Student: A single grain with a spherical tip doesn't cut in proportion to its load. Press it harder and the cross-section of its groove grows faster than the load. So how can a wheel full of grains give a removal rate proportional to pressure?

Lecturer: Through the number of grains that touch. Take resin-bonded diamond grains sliding on a silicon wafer, and let me state the model first.

(a) The resin and the grains are rigid. All tips keep their heights relative to a reference plane fixed in the wheel.

(b) A tip protrudes a distance z from that plane towards the wafer. Per unit nominal area there are N grains with z > 0, and their heights have the density

n(z) = (N/L) e^(−z/L), z ≥ 0.

(c) Every tip is a spherical cap of radius R, and penetrations are shallow compared with R.

(d) The wafer deforms plastically, without elastic recovery. Each contact carries a vertical force H per unit projected contact area, where the hardness H does not depend on speed.

(e) All material displaced from a groove leaves the wafer.

(f) Each grain meets the wafer as a plane, namely its mean surface, and the grains act independently.

The pressure P is the normal load divided by the nominal area, V is the sliding speed, and the removal rate q is the volume removed per nominal area and time, which is a loss of height per time.

Student: I object to (e). Ploughing can push material into ridges beside the groove, and then nothing is removed.

Lecturer: That is why it has to be a premise. If a fixed fraction f of the displaced volume leaves, every groove contributes f times its volume, and the final rate is multiplied by f. We take f = 1.

Student: Fine. Start with one grain.

Lecturer: Let its tip lie a depth δ below the wafer plane. Use x along the motion of the grain and y across it, both measured from the tip. At distance r = √(x² + y²) from the axis, the sphere has risen from its lowest point by

R − √(R² − r²) = r²/(2R) + r⁴/(8R³) + …

For a shallow cap we keep the first term. The grain surface then lies at the depth

s(x, y) = δ − (x² + y²)/(2R).   (1)

It meets the wafer plane where s = 0, on a circle of radius a with

a² = 2Rδ.   (2)

Student: So the load is H times πa².

Lecturer: That holds for a grain pressed straight down. Ours slides. At a given y, the deepest point of the grain is at x = 0, so the groove it leaves has the depth

s(0, y) = δ − y²/(2R).   (3)

Now look behind the tip, at x < 0. The groove floor there is already at depth (3), while the grain is at depth (1). The difference is x²/(2R), which is positive, and the wafer does not spring back. What does that tell you?

Student: There is a gap behind the tip. Only the front half touches.

Lecturer: Right. The projected contact area is half a disc, so the load on the grain is

w(δ) = H πa²/2 = πHRδ.   (4)

The cross-section of the groove is the integral of (3) from y = −a to y = a:

A(δ) = 2aδ − a³/(3R).

With a² = 2Rδ the second term is (2/3)aδ, so

A(δ) = (4/3)aδ = (4/3)√(2R) δ^(3/2).   (5)

Student: There is my objection in symbols. The load goes as δ and the groove as δ^(3/2), so the groove goes as load^(3/2). If all N grains had the same height, the wheel would do the same.

Lecturer: It would. Equal heights give P = NπHRδ, and the removal rate is VNA(δ), which is then proportional to V P^(3/2). Now use the exponential tail instead. Let the wafer plane be a distance d from the reference plane, with d ≥ 0. Which grains touch?

Student: Those with z > d. They penetrate by δ = z − d.

Lecturer: Put z = d + δ into the density:

n(d + δ) = (N/L) e^(−d/L) e^(−δ/L).   (6)

The number of touching grains per nominal area is the integral of (6) over δ from 0 to ∞:

ν = N e^(−d/L).   (7)

So we can write n(d + δ) = ν e^(−δ/L)/L. What happens to the distribution of depths when the wafer moves closer?

Student: ν grows, but e^(−δ/L)/L has no d in it. The touching grains have the same spread of depths as before.

Lecturer: And the same mean depth, L. That is the step that makes the law linear. The total load per nominal area is

P = ν ∫₀^∞ w(δ) e^(−δ/L) dδ/L
  = ν πHR ∫₀^∞ δ e^(−δ/L) dδ/L
  = ν πHRL.   (8)

The last integral is the mean depth L.

Student: So the contact density is P/(πHRL). But can I choose any pressure?

Lecturer: No. Equations (7) and (8) fix the gap:

d = L ln(πHRLN/P).   (9)

We required d ≥ 0, so the pressure must satisfy P ≤ πHRLN. Beyond that the wafer would reach past the part of the height distribution that we specified.

Student: Now the removed volume.

Lecturer: In a time dt a grain travels V dt and sweeps out a volume A(δ)V dt. Adding the grains on a unit of nominal area and dividing by dt gives

q = Vν ∫₀^∞ A(δ) e^(−δ/L) dδ/L
  = Vν (4/3)√(2R) ∫₀^∞ δ^(3/2) e^(−δ/L) dδ/L.

Substitute δ = Lt. The integral becomes

L^(3/2) ∫₀^∞ t^(3/2) e^(−t) dt = L^(3/2) Γ(5/2).

The recursion Γ(u + 1) = uΓ(u), with Γ(1/2) = √π, gives

Γ(5/2) = (3/2)(1/2)√π = (3/4)√π.

The factors 4/3 and 3/4 cancel:

q = Vν √(2πR) L^(3/2).   (10)

Student: And then I replace ν by P/(πHRL).

Lecturer: Do it carefully:

q = PV √(2πR) L^(3/2)/(πHRL)
  = PV √(2πRL)/(πHR)
  = (PV/H) √(2L/(πR)).

This is Preston's law, with its coefficient:

q = KPV,   K = (1/H) √(2L/(πR)).   (11)

Student: The number N has vanished. Surely a wheel with twice as many grains removes more?

Lecturer: Not at the same pressure in this model. By (8), P fixes the number of touching grains per area. With twice as many grains available, (9) makes the gap larger by L ln 2, and the same number touch. N sets the upper limit on P, but it does not enter K.

Student: What if you were wrong about the half disc, and the whole disc carried load?

Lecturer: Then w would be 2πHRδ, and the same pressure would need half as many contacts. The grooves in (5) would be unchanged, so K would be halved. The front-half contact in (4) is what gives the coefficient in (11).

Student: One more complaint. You replaced the sphere by the first term of a series. Is the law still linear for real spheres?

Lecturer: Yes. Whatever functions w(δ) and A(δ) the shape gives, ν stands in front of both integrals, provided these are finite. Their ratio contains neither d nor P. The tail gives the linearity, and the shape changes the coefficient K.

Student: By how much?

Lecturer: Let's find the first correction in L/R. For a sphere with δ < R, the contact radius obeys a² = 2Rδ − δ². The load is πH(2Rδ − δ²)/2. Since the mean of δ² is 2L², the mean load per touching grain becomes

πHRL(1 − L/R).

For the groove, an increase dδ adds a strip of width 2a, so

dA/dδ = 2√(2Rδ − δ²) = 2√(2Rδ) [1 − δ/(4R) + …].

Integrating from zero gives

A(δ) = (4/3)√(2R) δ^(3/2) [1 − 3δ/(20R) + …].

To average the second term we need Γ(7/2)/Γ(5/2) = 5/2. The mean of δ^(5/2) is therefore (5/2)L times the mean of δ^(3/2), and the mean groove area is multiplied by 1 − 3L/(8R) to first order.

Student: So K is multiplied by the ratio of the two brackets.

Lecturer: To first order that is

(1 − 3L/(8R))/(1 − L/R) = 1 + 5L/(8R) + …   (12)

Depths beyond R don't alter this term. Their weight contains e^(−R/L), while the load stays bounded and the groove area grows linearly with depth, so their contribution falls faster than any power of L/R as L/R → 0.

Student: Then give me numbers for the diamond wheel on silicon.

Lecturer: We'll use a model wheel and a model wafer. The assumed parameters are a grain radius R = 5 µm, a tail length L = 50 nm, a wafer hardness H = 12 GPa, and N = 100 grains per mm². The given conditions are P = 20 kPa and V = 1 m/s. First check the pressure.

Student: The limit πHRLN is 942 kPa, so we are below it.

Lecturer: Good. Equation (8) gives 2.12 touching grains per mm², each carrying a mean load of 0.00942 N. By (9), the gap is d = 193 nm. Now the coefficient.

Student: From (11), K = 6.65 × 10⁻¹² Pa⁻¹. Multiplying by P and V gives q = 133 nm/s. In 60 s the model wafer loses 7.98 µm.

Lecturer: And the correction in (12)?

Student: It raises K by 0.625 %. If I double the pressure, the gap falls to 158 nm, the contact density rises to 4.24 per mm², and the rate becomes 266 nm/s. The mean depth is still 50 nm.

Lecturer: So each touching grain cuts, on average, the same groove as before. Twice as many of them are cutting, and that doubles the rate.

The removal rate of the wheel with the exponential tail rises along a straight line, while that of a wheel whose grains all have the same height starts lower and bends upwards as P^(3/2). Both rates are plotted against the pressure P for R = 5 µm, H = 12 GPa, N = 100 grains per mm² and V = 1 m/s, with L = 50 nm for the tail.

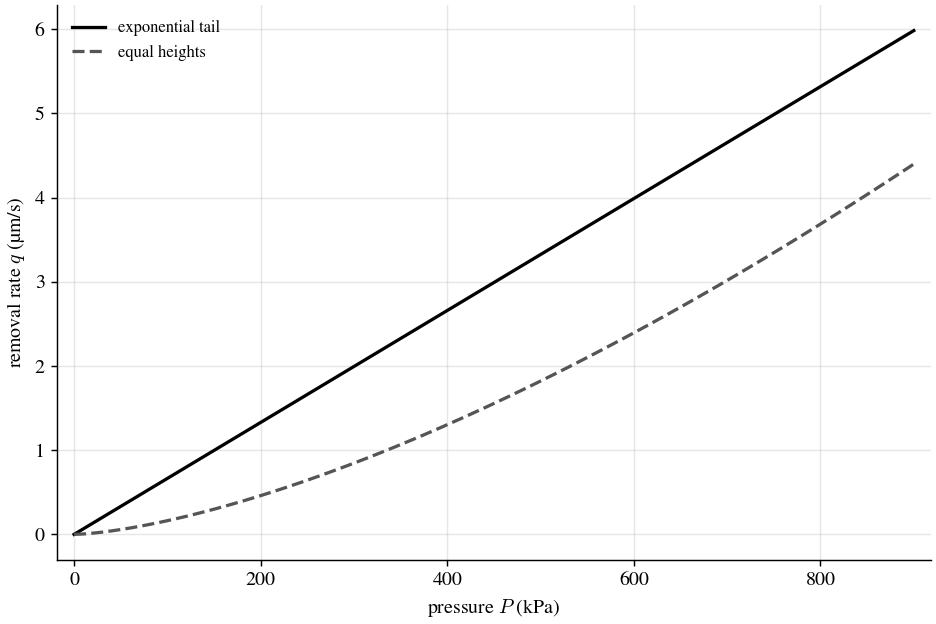

